# Margin comments: the 31 ferromagnetic classes and the Hall vector

**Which vectors transform alike.** An operation with orthogonal matrix $R$ sends the magnetisation to $\pm\det(R)\,R\mathbf M$, with the minus sign if time reversal is included (a prime). In linear response without applied magnetic field, Onsager reciprocity states that $\sigma_{ij}$ equals $\sigma_{ji}$ of the time-reversed state. The antisymmetric part of $\sigma$ is therefore time-odd, and its components $(\sigma_{yz},\sigma_{zx},\sigma_{xy})$ form an axial vector. It obeys the same rule as $\mathbf M$, so the same classes allow both, along the same directions.

**Why 31.** Let the vector lie along $z$. Unprimed operations that keep it form one of 13 crystallographic groups: five of pure rotations (1, 2, 3, 4, 6) and eight with improper elements ($\bar1$, $m$, $2/m$, $\bar3$, $\bar4$, $4/m$, $\bar6$, $6/m$). Primed operations that keep it are twofold axes normal to $z$ and mirrors containing $z$. A rotation group can be extended by either kind, giving two further classes. In the other eight groups an improper element turns one kind into the other, giving one. The total is $13+10+8=31$.

**The class $m'm'm$.** This is the class of YFeO₃ in the Γ₄ state. With $z$ normal to the unprimed mirror, the three mirrors leave $M_z$ and $\sigma_H\equiv(\sigma_{xy}-\sigma_{yx})/2$. The symmetric part of $\sigma_{xy}$ vanishes, so $\sigma_{xy}=-\sigma_{yx}=\sigma_H$.

**Allowed is not proportional.** Take a conducting model of this class with two sublattices of unit spins $\mathbf S_{1,2}=(\pm\cos\varphi,0,\sin\varphi)$, whose paramagnetic class is $mmm1'$. Each operation of $mmm1'$ belongs to $m'm'm$ or is such an operation times time reversal. The staggered part $\cos\varphi$ and the net part $\sin\varphi$ thus both transform as $\sigma_H$. To linear order,
$$\sigma_H=\alpha\cos\varphi+\beta\sin\varphi .$$
Let $\alpha,\beta>0$ be fixed. The energy $J\,\mathbf S_1\!\cdot\mathbf S_2+D\,\hat{\mathbf y}\cdot(\mathbf S_1\times\mathbf S_2)=-J\cos2\varphi-D\sin2\varphi$, with $J,D>0$, is least at $\tan2\varphi=d\equiv D/J$.

**Dimensions.** With $s=\sqrt{\sigma_{xx}\sigma_{yy}}$ and $h=\sigma_H/s$, inverting $\sigma$ gives
$$s\,\rho_{yx}=\frac{h}{1+h^2},$$
a function of $d$, $\alpha/s$ and $\beta/s$; the ratio $\sigma_{xx}/\sigma_{yy}$ drops out.

**Limits and crossovers.**

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $d$ | $\sigma_H\simeq\alpha+\beta d/2-\alpha d^2/8$ | $\sigma_H\simeq\dfrac{\alpha+\beta}{\sqrt2}+\dfrac{\alpha-\beta}{2\sqrt2\,d}$ | $d=1$, half the limiting angle |
| $r=(\beta/\alpha)\tan\varphi$ | $\alpha\cos\varphi\,(1+r)$ | $\beta\sin\varphi\,(1+1/r)$ | $r=1$ |
| $h$ | $s\rho_{yx}\simeq h-h^3$ | $s\rho_{yx}\simeq 1/h-1/h^3$ | $h=1$ |

As $d\to0$ the moment vanishes while $\sigma_H\to\alpha$. For $\kappa=\alpha/\beta<1$, $r=1$ lies at $d_\times=2\kappa/(1-\kappa^2)$; for $\kappa\ge1$ no finite $d$ reaches it, since $\varphi<\pi/4$.

**Numbers for the model.** Assume $J=$ 20 meV, $D=$ 1 meV, $\alpha=$ 2 S/cm, $\beta=$ 50 S/cm, $\sigma_{xx}=$ 100 S/cm and $\sigma_{yy}=$ 80 S/cm. Then $d=$ 0.0500, below $d_\times=$ 0.0801. The net part is $\sin\varphi=$ 0.0250, yet $\sigma_H=$ 3.25 S/cm, of which the staggered part supplies 2.00 S/cm, the larger share. With $h=$ 0.0363, below 1, $\rho_{yx}=$ 4.05 × 10⁻⁴ Ω cm.

$d$ is varied in the plot of $\sigma_H$ and its two parts, with $\alpha=$ 2 S/cm and $\beta=$ 50 S/cm held fixed. Towards small $d$ the net part vanishes and $\sigma_H$ levels off at the staggered part. The two parts are equal at $d_\times$; above it the net part is the larger, and it saturates once $d$ is well above 1.

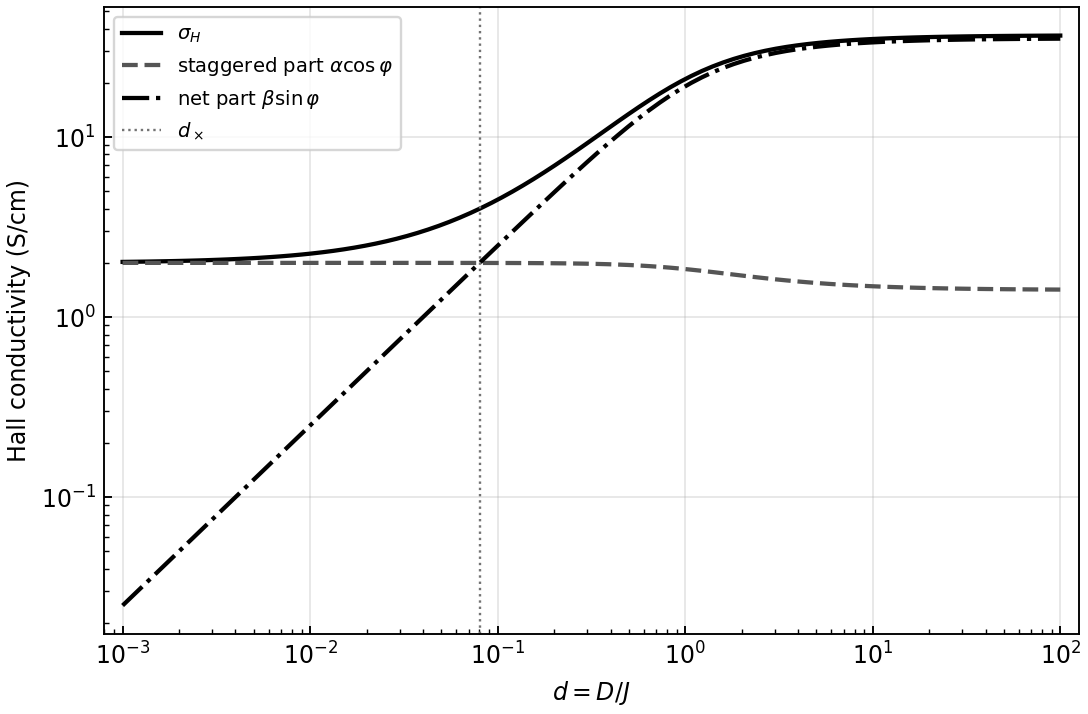

